# Dispersion between wires with a small gap

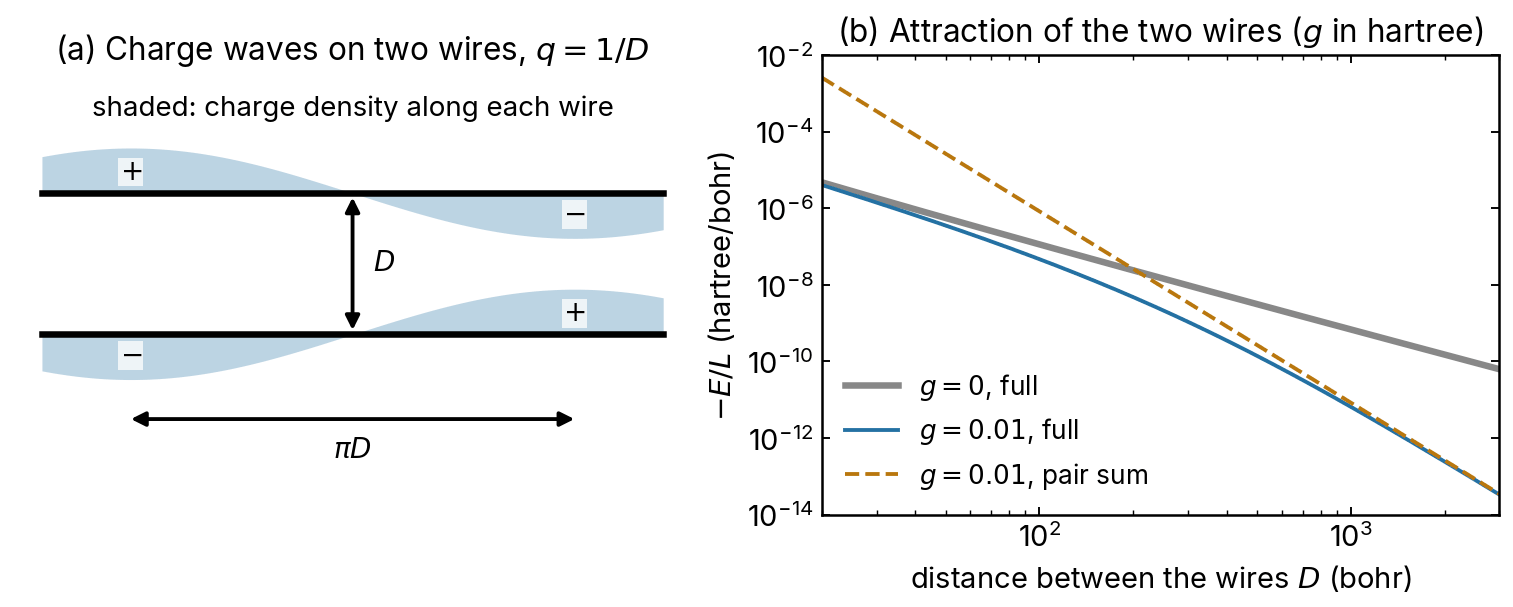

It is widely expected that a gap makes dispersion pairwise additive, provided that each piece of material is given its correct polarizability. For extended systems the gap is not enough: the distance must also be large.

Panel (b) tests this for two parallel model wires in the random-phase approximation, at zero temperature and without retardation. The parameter $g$ is an effective frequency that binds the charge; it is comparable to the band gap, but not in general equal to it. The grey curve stands for a wire that remains metallic. The dashed line sums over pairs of segments, using the exact static polarizability per length of the $g=0.01$ wire.

Binding the charge stiffens every mode and so can only weaken the attraction. The grey curve is therefore an upper bound for the gapped wire. Follow the dashed line leftward from the lower right corner: beyond its crossing with the grey curve, the pair sum gives an insulator more attraction than the metal. The blue curve, the full result for the same gapped wire, respects the bound and at the left edge almost reaches it. There the gap hardly matters.

Panel (a) shows why. At distance $D$ the wires couple mainly through charge waves of wavevector $q\approx 1/D$, whose frequency $\Omega$ within one wire obeys

$$\Omega^2 = g^2 + v^2q^2 + 2Kq^2K_0(qb).$$

Here $v=0.5$ is the Fermi velocity, $K=2v/\pi$, $b=1$ bohr is the wire's thickness parameter, and $K_0$ is a modified Bessel function. The second term is the kinetic cost of compressing the electrons, the third their mutual repulsion. The static polarizability, $K/g^2$, keeps only the first term, as is right for a field uniform along the wire.

At $D=20$ bohr, $q=0.05$ and $K_0(0.05)\approx3.11$. The three terms are then $1.0\times10^{-4}$, $6.3\times10^{-4}$ and $5.0\times10^{-3}$, so $\Omega^2\approx57g^2$. The attraction scales as frequency times polarizability squared, hence as $\Omega^{-3}$. Putting $g$ in place of $\Omega$ inflates it by about $57^{3/2}\approx430$, or 2.6 decades. Compare this with the vertical distance between the dashed and blue curves at the left edge; the estimate falls a little short, since one wavevector stands for a whole range. At 1000 bohr $g^2$ outweighs the other two terms together about twentyfold, and the curves nearly merge.

The crossing also shows what a smaller gap would do. The pair sum varies as $g^{-3}D^{-5}$, so a tenfold smaller $g$ lifts the dashed line by three decades and leaves the grey curve in place. Their slopes differ by slightly less than three, so the crossing moves outward by slightly more than a factor of ten.